# Probing depth and enhancement in total-reflection photoemission: GaAs near an absorption edge

An X-ray beam that strikes a GaAs wafer below the critical angle enters as an evanescent wave. Two properties of the X-ray field then enter the photoelectron signal: its intensity at the surface and the depth over which it decays. Both depend on the scattering and absorption strengths of the crystal, which change across an absorption edge.

## Conventions

- The crystal fills $z>0$, so $z$ is the depth. The grazing angle $\theta$ is measured from the surface, in radians. The emission angle $\theta_e$ is measured inside the crystal from the surface normal.
- Fields vary as $e^{-i\omega t}$. The X-ray wavelength is $\lambda_x$, and $k=2\pi/\lambda_x=\omega/c$.
- The refractive index is $n=1-\delta+i\beta$ with $\beta\ge 0$. The angles $\theta$ and the numbers $\delta$, $\beta$ are small, and leading order in them is kept.
- The electric field points along $y$, parallel to the surface and perpendicular to the plane of incidence (s polarisation).
- $N$ is the number of formula units per volume. In a field $E$, each formula unit acquires the dipole moment $-(F_1-iF_2)\,e^2E/(m\omega^2)$. A free electron has $F_1=1$, $F_2=0$, so $n_e=NF_1$ is the effective electron density.
- The classical electron radius is $r_e=\mu_0e^2/(4\pi m)$.
- $\lambda_e$ is the attenuation length of the photoelectrons.
- The beam is uniform over the analysed area. Its flux density $\Phi_0$ is counted on a plane perpendicular to the beam.

## Result

Define the critical angle and the refracted angle by

$$\theta_c=\sqrt{2\delta},\qquad \theta'=\sqrt{\theta^2-\theta_c^2+2i\beta},\qquad \mathrm{Im}\,\theta'\ge 0 .$$

The intensity inside the crystal, relative to the incident beam, is $A\,e^{-z/D}$ with

$$A=\left|\frac{2\theta}{\theta+\theta'}\right|^2,\qquad D=\frac{\lambda_x}{4\pi\,\mathrm{Im}\,\theta'} .$$

For $\beta=0$ and $\theta<\theta_c$ the depth becomes

$$D=\frac{\lambda_x}{4\pi\sqrt{\theta_c^2-\theta^2}}\;\xrightarrow{\;\theta\to0\;}\;D_0=\frac{1}{4\sqrt{\pi r_e n_e}} .$$

The enhancement $A$ reaches 4 at $\theta=\theta_c$ when $\beta=0$. The photoelectron signal is

$$S\propto A\,L,\qquad L=\left(\frac1D+\frac{1}{\lambda_e\cos\theta_e}\right)^{-1}.$$

## Derivation 1: matching waves at the surface

**Refractive index.** The polarisation per volume is $N$ times the dipole moment. With $\mu_0\varepsilon_0c^2=1$ this gives

$$n^2-1=-\frac{4\pi r_eN(F_1-iF_2)}{k^2}.$$

To leading order $n^2-1=-2\delta+2i\beta$, so

$$\delta=\frac{r_e\lambda_x^2NF_1}{2\pi},\qquad \beta=\frac{r_e\lambda_x^2NF_2}{2\pi},\qquad \frac{\beta}{\delta}=\frac{F_2}{F_1}.$$

**Wave inside.** Translation symmetry along the surface fixes the factor $e^{ikx\cos\theta}$ on both sides. Write the field as this factor times $u(z)$. The wave equation in the crystal is

$$u''+k^2(n^2-\cos^2\theta)\,u=0 .$$

Since $n^2-\cos^2\theta=\sin^2\theta+n^2-1$, leading order gives $\theta^2-2\delta+2i\beta=\theta'^2$. The solution that stays bounded at large depth is $u=Te^{ik\theta'z}$.

**Matching.** Outside, $u=e^{ik\theta z}+re^{-ik\theta z}$. Tangential $E$ is continuous, hence so is $u$. Tangential $H$ is continuous and, in a non-magnetic crystal, proportional to $u'$. Thus

$$1+r=T,\qquad \theta(1-r)=\theta'T .$$

Adding $\theta$ times the first equation to the second gives

$$T=\frac{2\theta}{\theta+\theta'},\qquad r=\frac{\theta-\theta'}{\theta+\theta'} .$$

**Depth.** The intensity is $|T|^2e^{-2k\,\mathrm{Im}\,\theta'\,z}$, which identifies $A=|T|^2$ and $D=1/(2k\,\mathrm{Im}\,\theta')$. For $\beta=0$ below $\theta_c$, $\theta'=i\sqrt{\theta_c^2-\theta^2}$, and the stated form of $D$ follows. Inserting $\theta_c=\lambda_x\sqrt{r_en_e/\pi}$ at $\theta\to0$ gives $D_0$. The wavelength cancels.

**Enhancement.** Write $A=4/|1+\theta'/\theta|^2$. The imaginary part of $\theta'^2$ gives $\mathrm{Re}\,\theta'\,\mathrm{Im}\,\theta'=\beta\ge0$, so the chosen root has $\mathrm{Re}\,\theta'\ge0$. (Above $\theta_c$ with $\beta=0$, the root is the limit $\beta\to0^+$.) Hence $|1+\theta'/\theta|\ge1$ and $A\le4$. Equality requires $\theta'=0$, that is, $\beta=0$ and $\theta=\theta_c$. For $\beta=0$ below the critical angle,

$$A=\frac{4\theta^2}{\theta_c^2}.$$

With absorption, $\theta'=(1+i)\sqrt\beta$ at $\theta_c$, so

$$A(\theta_c)=\frac{4}{1+\sqrt{2\rho}+\rho},\qquad \rho=\frac{F_2}{F_1}.$$

**Signal.** In the dipole approximation the excitation rate per volume is proportional to the local intensity, $\Phi_0Ae^{-z/D}$. The field direction stays along $y$ as $\theta$ changes, so for a fixed emission direction the angular emission factor is constant. An electron from depth $z$ travels $z/\cos\theta_e$ to the surface and escapes unscattered with probability $e^{-z/(\lambda_e\cos\theta_e)}$. Summing over depth,

$$S\propto A\int_0^\infty e^{-z/D}\,e^{-z/(\lambda_e\cos\theta_e)}\,dz=A\,L .$$

**Photon balance as a check.** The photons entering a unit of surface per unit time number $\theta\Phi_0(1-|r|^2)$. The absorption coefficient is $2k\beta$, so the crystal absorbs $2k\beta\,\Phi_0AD=\Phi_0A\,\beta/\mathrm{Im}\,\theta'=\Phi_0A\,\mathrm{Re}\,\theta'$. The two agree, because

$$\theta\,(1-|r|^2)=\frac{4\theta^2\,\mathrm{Re}\,\theta'}{|\theta+\theta'|^2}=A\,\mathrm{Re}\,\theta' .$$

## Derivation 2: adding the waves radiated by the electrons

This route uses no refractive index and no matching at the crystal surface. The crystal is a stack of thin sheets in vacuum, each driven by the total field and each radiating.

**One sheet.** Let $q=k\sin\theta\simeq k\theta$ and $\hat n=N(F_1-iF_2)$. A sheet at depth $z'$ with thickness $dz'$ carries the surface current

$$K=-i\omega\left(-\frac{\hat n e^2}{m\omega^2}\right)E(z')\,dz'=\frac{i\hat n e^2}{m\omega}E(z')\,dz' .$$

It sends waves of equal amplitude $E_s$ to both sides, with normal wave numbers $\pm q$. Faraday's law gives $H_x=\mp qE_s/(\omega\mu_0)$ on the two sides, and Ampère's law makes the jump of $H_x$ equal to $K$. Therefore

$$E_s=-\frac{\omega\mu_0K}{2q}=-\frac{2\pi i\,r_e\hat n}{q}\,E(z')\,dz' .$$

**All sheets.** The total field is the incident wave plus all radiated waves. With unit incident amplitude and $U=4\pi r_e\hat n$,

$$E(z)=e^{iqz}-\frac{iU}{2q}\int_0^\infty e^{iq|z-z'|}E(z')\,dz' .$$

Try $E=Te^{iq'z}$ with $\mathrm{Im}\,q'>0$. Splitting the integral at $z'=z$ gives

$$\int_0^\infty e^{iq|z-z'|}e^{iq'z'}dz'=\frac{2q\,e^{iq'z}}{i(q'^2-q^2)}-\frac{e^{iqz}}{i(q'-q)} .$$

The equation must hold at every depth, so the two exponentials balance separately.

- The terms in $e^{iq'z}$ require $-U/(q'^2-q^2)=1$, hence $q'^2=q^2-4\pi r_e\hat n$.
- The terms in $e^{iqz}$ require $1+TU/[2q(q'-q)]=0$: the radiated waves cancel the incident wave inside the crystal. With $U=q^2-q'^2$ this gives $T=2q/(q+q')$.

**Depth.** For $F_2=0$ and $q^2<4\pi r_en_e$ the wave number $q'$ is imaginary, and the intensity decays over

$$D=\frac{1}{2\sqrt{4\pi r_en_e-k^2\theta^2}} .$$

Setting $\theta\to0$ gives $D_0=1/(4\sqrt{\pi r_en_e})$ at once. The square root vanishes at $k^2\theta_c^2=4\pi r_en_e$. Eliminating $n_e$ in favour of $\theta_c$ returns $D=\lambda_x/(4\pi\sqrt{\theta_c^2-\theta^2})$. With $F_2>0$, $q'=k\theta'$ and $D=1/(2\,\mathrm{Im}\,q')$.

**Enhancement.** As $\theta$ approaches $\theta_c$ from below with $F_2=0$, $q'\to0$ and $T\to2$. The intensity at the surface tends to 4.

**Signal from a flux balance.** Let $J(z)$ be the flux of unscattered photoelectrons that cross depth $z$ towards the surface in the chosen direction. Let $g_0Ae^{-z/D}$ be their source density, and put $\ell=\lambda_e\cos\theta_e$. A layer $dz$ adds its source and removes a fraction $dz/\ell$, so

$$\frac{dJ}{dz}=\frac{J}{\ell}-g_0A\,e^{-z/D}.$$

The homogeneous solution $e^{z/\ell}$ grows with depth and is excluded. The remaining solution is $J=J_0e^{-z/D}$ with $J_0(1/D+1/\ell)=g_0A$. The flux reaching the surface is

$$J(0)=g_0\,A\,L .$$

## What each route assumes

Both routes share these premises:

- a flat, abrupt surface and a homogeneous, non-magnetic half-space;
- linear response, with each formula unit driven by the mean field;
- s polarisation, small $\theta$, $\delta$ and $\beta$;
- dipole excitation proportional to the local intensity;
- straight electron paths with exponential attenuation;
- a uniform beam wider than the analysed area.

If the analyser instead collects the whole footprint of a narrow beam, the illuminated area grows as $1/\sin\theta$, and the signal gains a factor $1/\theta$.

| Step | Derivation 1 | Derivation 2 |
|---|---|---|
| Description of the crystal | local refractive index | sheets of driven dipoles in vacuum |
| Condition that fixes $T$ | continuity of tangential $E$ and $H$ at the surface | cancellation of the incident wave inside |
| Condition at large depth | bounded wave | convergent sum over sheets |
| Role of $n_e$ | enters through $\delta$, needed for $D_0$ | enters from the first step |
| Electron signal | sum of escape probabilities | stationary flux balance, bounded $J$ |

Derivation 1 gives $A$ and $D$ for any supplied $\delta$ and $\beta$, whatever their microscopic origin. Derivation 2 takes the dipole response as its starting point.

## Numbers for a model crystal

The following values are assumed and describe a model crystal of the GaAs type. It has 2.2 × 10²² formula units per cm³ and an absorption edge between two photon energies:

- **Setting P**, below the edge: 9.8 keV, $F_1=$ 60, $F_2=$ 1.
- **Setting Q**, above the edge: 10 keV, $F_1=$ 55, $F_2=$ 5.

The attenuation length is assumed to be $\lambda_e=$ 10 nm in both settings, and electrons are collected at $\theta_e=\pi/6$.

The critical angles are 0.00435 rad for P and 0.00408 rad for Q. The limiting depths $D_0$ are 2.31 nm and 2.42 nm.

With $x=\theta/\theta_c$ the formulas take the scaled form

$$\frac{\theta'}{\theta_c}=s=\sqrt{x^2-1+i\rho},\qquad A=\left|\frac{2x}{x+s}\right|^2,\qquad D=\frac{D_0}{\mathrm{Im}\,s}.$$

The last column of the table is $G=AL/(\lambda_e\cos\theta_e)$. It compares the signal with that of a uniform field of the incident strength, at the same photon energy and emission angle.

| Setting | $x$ | $A$ | $D$ (nm) | $L$ (nm) | $G$ |
|---|---|---|---|---|---|
| P | 1/2 | 0.990 | 2.67 | 2.04 | 0.233 |
| P | 1 | 3.34 | 25.3 | 6.45 | 2.49 |
| P | 2 | 1.15 | 481 | 8.51 | 1.13 |
| Q | 1/2 | 0.945 | 2.78 | 2.11 | 0.230 |
| Q | 1 | 2.64 | 11.3 | 4.91 | 1.49 |
| Q | 2 | 1.15 | 92.1 | 7.92 | 1.05 |

**Signal and surface sensitivity are different goals.** At half the critical angle $G$ is below 1 in both settings, because the excited depth is short. At the critical angle $G$ exceeds 1. The length $L$ is the mean depth of origin of the detected electrons, and the top layer of thickness $d$ supplies the share $1-e^{-d/L}$. For $d=$ 1 nm in setting P this share is 0.387 at $x=1/2$ and 0.111 at $x=2$.

The relative signal $G$ is plotted against $x=\theta/\theta_c$ around the critical angle for both settings, with $\lambda_e=$ 10 nm and $\theta_e=\pi/6$ held fixed. In each setting it rises through the uniform-field value 1 below the critical angle and peaks slightly above $x=1$. The peak is higher and sharper in setting P, where absorption is weaker.

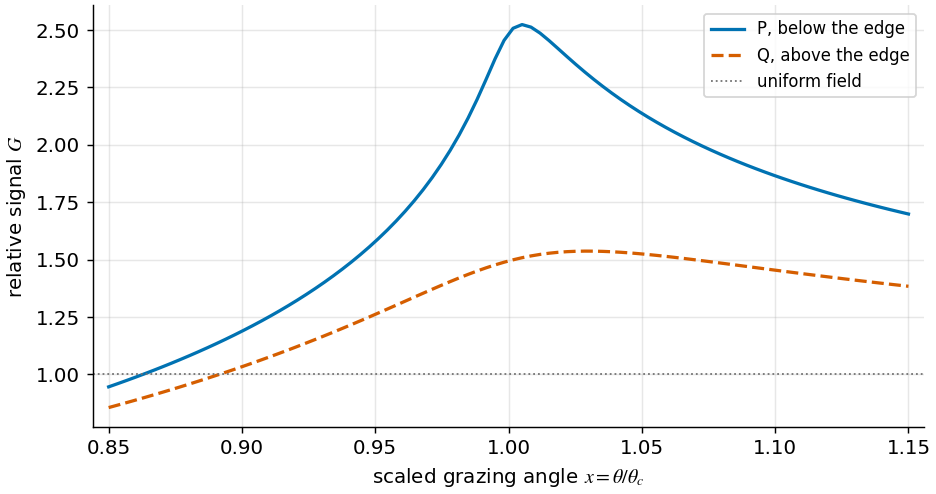

**The edge acts in opposite directions at the two angles.** From P to Q, $D$ grows at $x=1/2$ and shrinks at $x=1$. The growth follows the smaller $F_1$, which raises $D_0$. At the critical angle $\mathrm{Im}\,s=\sqrt{\rho/2}$, so

$$D(\theta_c)=\frac{1}{2\sqrt{2\pi r_eNF_2}} ,$$

which contains $F_2$ and not $F_1$. The larger $F_2$ above the edge therefore shortens the depth there. It also raises $\rho$, which lowers $A(\theta_c)$ from 3.34 to 2.64.